Appendix. Symmetry rules for the emission and polarisation of triplet sublevels

Premises and conventions

A molecule with an even number of electrons has its nuclei clamped at a geometry of point group G, the same for the ground state and the emitting triplet. Its spin-free Hamiltonian H₀ has singlet states S_n and triplet levels Θ_n. The ground state S₀ is totally symmetric and defines the zero of energy. The emitting triplet T has energy E_T and a one-dimensional orbital species Γ(T). Angular momenta are in units of ħ, e is the elementary charge, the indices j, k, l, m run over x, y, z, and ε_klm is the antisymmetric symbol with ε_xyz = 1.

The spin–orbit interaction is taken in the one-electron form

H_so = Σ_ν h(ν)·s(ν),   (1)

where s(ν) is the spin of electron ν. The spatial operator h is Hermitian and purely imaginary, and it transforms under G as an axial vector, like the rotations R_x, R_y, R_z. Orbitals are real and orthonormal, so the diagonal elements of h vanish.

Emission is by electric dipole radiation in vacuum, with μ = −e Σ_ν r(ν). Spin–orbit couplings and sublevel splittings are assumed small compared with the gaps between the levels of H₀, and all three sublevels are given the frequency ω = E_T/ħ. The origin band joins two totally symmetric vibrational ground states. Rates are calculated in the Condon approximation with the vibrational overlap set to 1.

Problem 1. The species of the sublevels

Construct three triplet spin functions that transform like R_x, R_y, R_z, and find the species of the sublevels T_x, T_y, T_z.

Solution. For two electrons with spin states α and β, the singlet function is χ = (αβ − βα)/√2. Define

τ_x = (ββ − αα)/√2,
τ_y = i(ββ + αα)/√2,
τ_z = (αβ + βα)/√2.

Applying the one-electron spin matrices gives

τ_k = (s₁ − s₂)_k χ.   (2)

The total spin Ŝ = s₁ + s₂ annihilates χ, and its commutator with the vector s₁ − s₂ yields Ŝ_k τ_l = i Σ_m ε_klm τ_m. The three functions therefore rotate as the components of a vector, and τ_k has zero spin projection on the axis k. Every multiplet of spin 1 has the same rotation matrices, so such a basis exists for any even number of electrons.

Let an operation of G have the Cartesian matrix Q. If it is improper, it is the product of the inversion and the proper rotation −Q, and the inversion leaves spins unchanged. In both cases the spin functions transform with the matrix (det Q)Q, which is that of an axial vector. Since H₀ commutes separately with spatial operations and spin rotations, the level carries the product of the two representations:

Γ(T_k) = Γ(T) ⊗ Γ(R_k).   (3)

Where several rotations belong to one degenerate species, the corresponding sublevels span the product together.

Problem 2. The singlets to which a sublevel couples

Find the selection rule for V_k = ⟨S_n|H_so|T_k⟩, and show that one component of h determines this element.

Solution. H_so is a scalar product of two axial vectors, so it is unchanged when an operation of G acts on space and spin together. By the orthogonality theorem of group theory, it has no elements between different species. The spin part of a singlet is invariant, and hence

V_k = 0 unless Γ(S_n) is contained in Γ(T) ⊗ Γ(R_k).   (4)

Next apply a half-turn about the axis k to the spins alone. It preserves S_n, T_k and s_k, and it reverses the other two components of each spin. The contributions of those two components equal their own negatives and vanish, which leaves

V_k = ⟨S_n| Σ_ν h_k(ν) s_k(ν) |T_k⟩.   (5)

Problem 3. Couplings between configurations

Let Φ₀ be a closed shell with occupied orbitals a, b and empty orbitals q, t. Express the couplings of the triplet T_k(b→q) to the singlet S(a→t) and to Φ₀ through orbital integrals.

Solution. A single excitation is specified by a 2 × 2 matrix C, whose row is the spin of the promoted electron and whose column is the spin of the vacated spin orbital. The normalised singlet has C = 1/√2 times the unit matrix. Equation (2) can be written τ_k = 2(s₁)_k χ, so the sublevel T_k has C = √2 s_k.

A one-electron operator acts on the promoted electron by multiplying C from the left. It acts on the hole by multiplying C from the right, with a minus sign from the anticommutation of the fermion operators. The closed shell contributes no expectation value of H_so, because Tr s_k = 0. Taking scalar products as traces and using Tr(s_k s_l) = δ_kl/2 gives

⟨S(a→t)|H_so|T_k(b→q)⟩ = ½[δ_ab ⟨t|h_k|q⟩ − δ_tq ⟨b|h_k|a⟩],   (6)

⟨Φ₀|H_so|T_k(b→q)⟩ = ⟨b|h_k|q⟩/√2.   (7)

By (6), a singlet and a triplet of the same configuration do not couple, since the diagonal elements of h vanish. The same trace, taken for the spin-free dipole operator, gives

⟨Φ₀|μ|S(a→t)⟩ = −√2 e ⟨a|r|t⟩.   (8)

Two models are used below. In the configuration model, the states of H₀ are taken to be Φ₀ and its individual single excitations. In the one-centre model, the orbitals are built from orthonormal atomic s and p functions, and h retains the elements ζℓ between p functions of the same atom. Here ζ is the spin–orbit constant of that atom and ℓ = −i r × ∇ is taken about its nucleus. Acting with ℓ on the p functions gives

⟨p_j|h_k|p_m⟩ = −iζ ε_kjm.   (9)

Thus h_k connects the two p functions perpendicular to the axis k.

Problem 4. Transition moment and polarisation

Find the moment M_k for emission from T_k to S₀ and the directions that it can take. The subscript of the vector M_k names the sublevel.

Solution. The dipole operator conserves spin, so the moment vanishes without H_so. In first-order perturbation theory, T_k acquires singlet components and S₀ acquires triplet components. Of the latter, μ connects T_k with the sublevels Θ_nk that have the same spin label. Adding the two contributions gives

M_k = Σ_n ⟨S₀|μ|S_n⟩⟨S_n|H_so|T_k⟩/[E_T − E(S_n)]
   − Σ_n ⟨S₀|H_so|Θ_nk⟩⟨Θ_nk|μ|T_k⟩/E(Θ_n).   (10)

The first sum includes S₀ and the second includes T. These two terms together are proportional to the difference between the permanent dipole moments of the two states. By (5), the first-order moment M_k is linear in h_k and does not contain the other two components of h.

The perturbed states keep their species, because H₀ + H_so is invariant under G. The perturbed ground state is totally symmetric, so in every order of H_so

component j of M_k vanishes unless Γ(T) ⊗ Γ(R_k) contains Γ(j),   (11)

where Γ(j) is the species of the coordinate j. The radiative rate follows from the Einstein formula for spontaneous emission:

W_k = ω³|M_k|²/(3πε₀ħc³).   (12)

Problem 5. Independence of the spin basis

Show that Σ_k |V_k|² and Σ_k W_k do not depend on the orthonormal basis chosen within the triplet.

Solution. Let T′_l = Σ_k U_kl T_k with U unitary. Matrix elements are linear in the ket, so V′_l = Σ_k U_kl V_k. Unitarity means Σ_l U_kl* U_ml = δ_km, and therefore

Σ_l |V′_l|² = Σ_k Σ_m V_k* V_m δ_km = Σ_k |V_k|².   (13)

Each Cartesian component of M_k is also linear in T_k. The same argument shows that the summed intensity in each polarisation is invariant, and with it the sum of the rates.

An example is the basis of definite spin projection on z:

T₀ = T_z,   T₊₁ = −(T_x + iT_y)/√2,   T₋₁ = (T_x − iT_y)/√2.

These are the eigenstates in a magnetic field along z when an isotropic Zeeman interaction dominates the zero-field splitting. Such a field redistributes the rates among the sublevels and preserves their sum. If relaxation keeps the three populations equal, the triplet radiates at the mean rate

W_mean = (W_x + W_y + W_z)/3   (14)

in every basis.

Problem 6. The ³A₂ state of a C₂v carbonyl

Take z along the C=O bond and the molecule in the yz plane. Find the polarisation of each sublevel. Then decide which sublevel emits in a configuration model with the orbitals n (b₂), π (b₁) and π* (b₁), where T is n→π*.

Solution. The characters under E, C₂, σ(xz), σ(yz) are

A₁: (1, 1, 1, 1), spanned by z
A₂: (1, 1, −1, −1), spanned by R_z
B₁: (1, −1, 1, −1), spanned by x and R_y
B₂: (1, −1, −1, 1), spanned by y and R_x.

Equation (3) makes T_x a B₁ state, T_y a B₂ state and T_z an A₁ state. By (4) they couple to ¹B₁, ¹B₂ and ¹A₁ states respectively. By (11), symmetry allows each sublevel T_k to emit with polarisation along its own axis k.

Among the three orbitals of the model, the products of species are A₁ and A₂. The operators h_x and h_y belong to B₂ and B₁, so they have no elements in this set, and M_x = M_y = 0. The operator h_z belongs to A₂ and connects n with π and π*. It mixes T_z with the ¹A₁ state π→π* through (6), and with S₀ through (7). In this model the ³A₂ state emits from T_z with z polarisation. The direction follows from symmetry, and the darkness of the other two sublevels follows from the choice of orbitals.

Problem 7. A planar ³(ππ*) state

A molecule lies in the xy plane, and its π orbitals are built from p_z functions. Find the polarisation of a π→π* triplet, first from the mirror plane and then in the configuration model with one-centre couplings.

Solution. Under reflection in the plane, x, y and R_z are even, while z, R_x and R_y are odd. The orbital part of T is even, since both π and π* are odd. Hence T_z is even and can emit with polarisation in the plane. T_x and T_y are odd and can emit with polarisation normal to it.

By (9), h_z has no element that involves a p_z function. Equations (6) and (7) then make every term of the first sum in (10) vanish for T_z. In the second sum, h_z can mix S₀ with triplets σ→σ*, where σ and σ* are orbitals even under the reflection. These triplets differ from T in two orbitals, so the one-electron operator μ does not connect them with T. It follows that M_z = 0.

The operators h_x and h_y connect p_z with p_y and p_x on the same atom. They couple T_x and T_y to singlets σ→π* and π→σ*, whose moments from S₀ are normal to the plane. The first-order emission of this model is therefore polarised out of the plane. An in-plane component is allowed by the mirror plane, but in this model it vanishes in first order.

Problem 8. The ³B₁u state of D₆h benzene

Show that the origin is dipole forbidden for all three sublevels, and find the polarisations allowed when one quantum of an e₂g vibration is left in the ground state.

Solution. Take z along the sixfold axis. D₆h is the product of D₆ and the inversion group, so parity can be treated separately. The required characters of D₆, for the classes E, 2C₆, 2C₃, C₂, 3C₂′, 3C₂″, are

A₂: (1, 1, 1, 1, −1, −1)
B₁: (1, −1, 1, −1, 1, −1)
B₂: (1, −1, 1, −1, −1, 1)
E₁: (2, 1, −1, −2, 0, 0)
E₂: (2, −1, −1, 2, 0, 0).

R_z belongs to A₂g and the pair R_x, R_y to E₁g. Multiplication of characters gives B₁u ⊗ A₂g = B₂u for T_z, and B₁u ⊗ E₁g = E₂u for the pair T_x, T_y. The coordinate z belongs to A₂u and the pair x, y to E₁u. Neither species occurs among the sublevels, so by (11) the origin is dipole forbidden in every order of H_so.

With a vibrational quantum in the final state, the species of the sublevel must be multiplied by that of the vibration. For T_z the product is B₂u ⊗ E₂g = E₁u, which allows in-plane polarisation. For T_x and T_y it is E₂u ⊗ E₂g = A₁u + A₂u + E₂u, which allows polarisation along z.

Problem 9. The ³Au state of trans-glyoxal: symmetry

Take trans-glyoxal, OHC–CHO, in C₂h, with the molecule in the xy plane and z along the twofold axis. Find the species, singlet partners and polarisations of the sublevels of ³Au, and the eigenstates in zero field.

Solution. The characters under E, C₂, the inversion and σ(xy) are

Ag: (1, 1, 1, 1), spanned by R_z
Bg: (1, −1, 1, −1), spanned by R_x and by R_y
Au: (1, 1, −1, −1), spanned by z
Bu: (1, −1, −1, 1), spanned by x and by y.

Equations (3), (4) and (11) give the following assignments, in which the triplet partners are the levels Θ_n of the second sum in (10).

Sublevel | Species | Singlet partners | Triplet partners | Polarisation
T_x | Au ⊗ Bg = Bu | ¹Bu | ³Bg | in the plane
T_y | Au ⊗ Bg = Bu | ¹Bu | ³Bg | in the plane
T_z | Au ⊗ Ag = Au | ¹Au | ³Ag | along z

The origin is allowed by symmetry for all three sublevels. All are odd under inversion, so none mixes with S₀, and the permanent-dipole terms of (10) are absent. Because x and y share one species, symmetry does not fix the directions of M_x and M_y within the plane.

Write the zero-field Hamiltonian as Σ_kl D_kl Ŝ_k Ŝ_l, with a real symmetric tensor D that is invariant under G. The action of Ŝ found in Problem 1 gives its matrix elements as δ_kl Tr D − D_kl. The twofold axis requires D_xz = D_yz = 0 and leaves D_xy free. The eigenstates are T_z and

T′_x = cos θ T_x + sin θ T_y,
T′_y = −sin θ T_x + cos θ T_y,   (15)

with tan 2θ = 2D_xy/(D_xx − D_yy). Both of the mixed states belong to Bu and keep their in-plane polarisation.

Problem 10. The ³Au state of trans-glyoxal: rates in a three-orbital model

Calculate the sublevel rates and the polarisation in the configuration model with one-centre couplings, for a chain O1–C1–C2–O2 with its inversion centre at the origin. Let x point from C1 to O1. The positions of these two atoms are

r_C = (d_CC/2)(cos γ, sin γ, 0),   r_O = r_C + (d_CO, 0, 0),

where γ is the supplement of the CCO angle. C2 and O2 lie at −r_C and −r_O. Keep the orbitals

n = [p_y(O1) − p_y(O2)]/√2,
π = [u p_z(O1) + v p_z(C1) − v p_z(C2) − u p_z(O2)]/√2,
π* = [u′ p_z(O1) − v′ p_z(C1) − v′ p_z(C2) + u′ p_z(O2)]/√2,

with positive coefficients and u² + v² = u′² + v′² = 1. In Φ₀ the orbitals n and π are filled, and T is n→π*. Take r to be diagonal in the atomic functions, with the atomic positions as its elements.

All parameters are assumed values of the model. The geometry has d_CC = 1.5 Å, d_CO = 1.2 Å and a CCO angle of 120°. The oxygen weights are u² = 0.7 and u′² = 0.5, and the oxygen spin–orbit constant is ζ = 20 meV. The energies are E_T = 2.5 eV for the triplet and E_B = 7 eV for the π→π* singlet. The zero-field angle is θ = 20°.

Solution. Inversion takes each p function into minus the corresponding function on the partner atom. With the reflection in the plane, this identifies n as ag, π as bg and π* as au. The excitation n→π* thus has the species Au, and π→π* has the species Bu.

The model contains no even triplet, so the second sum in (10) vanishes. Its ¹Au state has the same configuration as T and does not couple to it, by (6). The remaining partner is the ¹Bu state. Equation (9), summed over the two oxygen atoms, gives ⟨n|h_x|π⟩ = −iζu and ⟨n|h_y|π⟩ = ⟨n|h_z|π⟩ = 0. The hole term of (6) then yields

V_x = iζu/2,   V_y = V_z = 0.   (16)

The invariant (13) is ζ²u²/4, and its square root is 8.37 meV. The amplitude of ¹Bu in T_x has the magnitude |V_x|/(E_B − E_T) = 0.00186.

By (8), the moment between S₀ and ¹Bu is −√2 e d, where

d = ⟨π|r|π*⟩ = uu′ r_O − vv′ r_C.   (17)

The components of d are 0.787 Å along x and 0.133 Å along y, and the singlet moment has the magnitude 5.42 D. Inserting (16) and (17) into (10) and (12) gives

M_x = i e ζ u d/[√2 (E_B − E_T)],   M_y = M_z = 0,

W_x = ω³e²ζ²u²|d|²/[6πε₀ħc³(E_B − E_T)²].   (18)

The values are |M_x| = 0.0101 D and W_x = 261 s⁻¹. The polarisation lies along d, in the molecular plane and at 9.58° to the C=O bonds. The spin axis of the radiating function T_x lies along these bonds, so the spin axis and the polarisation have different directions.

Any normalised sublevel radiates at W_x times the squared modulus of its T_x amplitude. By (15), the zero-field states T′_x and T′_y have the rates W_x cos²θ and W_x sin²θ, and both are polarised along d. In a strong field along z, T₊₁ and T₋₁ each have the rate W_x/2. In a strong field along x, the state of zero projection on the field is T_x itself.

Basis | Rates in s⁻¹ | Sum in s⁻¹
Zero field: T′_x, T′_y, T_z | 230, 30.5, 0 | 261
Field along z: projections +1, 0, −1 | 130, 0, 130 | 261
Field along x: projections +1, 0, −1 | 0, 261, 0 | 261

Without transfer of population between the sublevels, the radiative lifetimes of T′_x and T′_y in the model are 4.34 ms and 32.8 ms. The sublevel T_z, which symmetry allows to emit normal to the plane, has no first-order moment in this set of orbitals. With equal populations, (14) gives the model ³Au state a radiative lifetime of 3/W_x = 11.5 ms and an emission polarised in the molecular plane along d, for every value of θ and every direction of the field.

The sum of the zero-field rates stays flat at W_x = 261 s⁻¹ while the emission passes from T′_x to T′_y, as the plot against θ shows with all other parameters held at their assumed values. At the marked angle θ = 20°, T′_x carries the fraction 0.88 of the sum. Since T_z is dark in the model, the mean rate of the three sublevels is one third of the sum, 87.0 s⁻¹, at every angle.

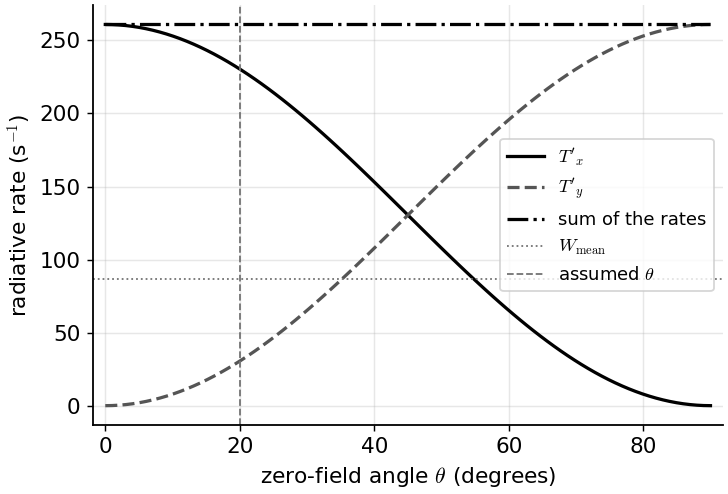

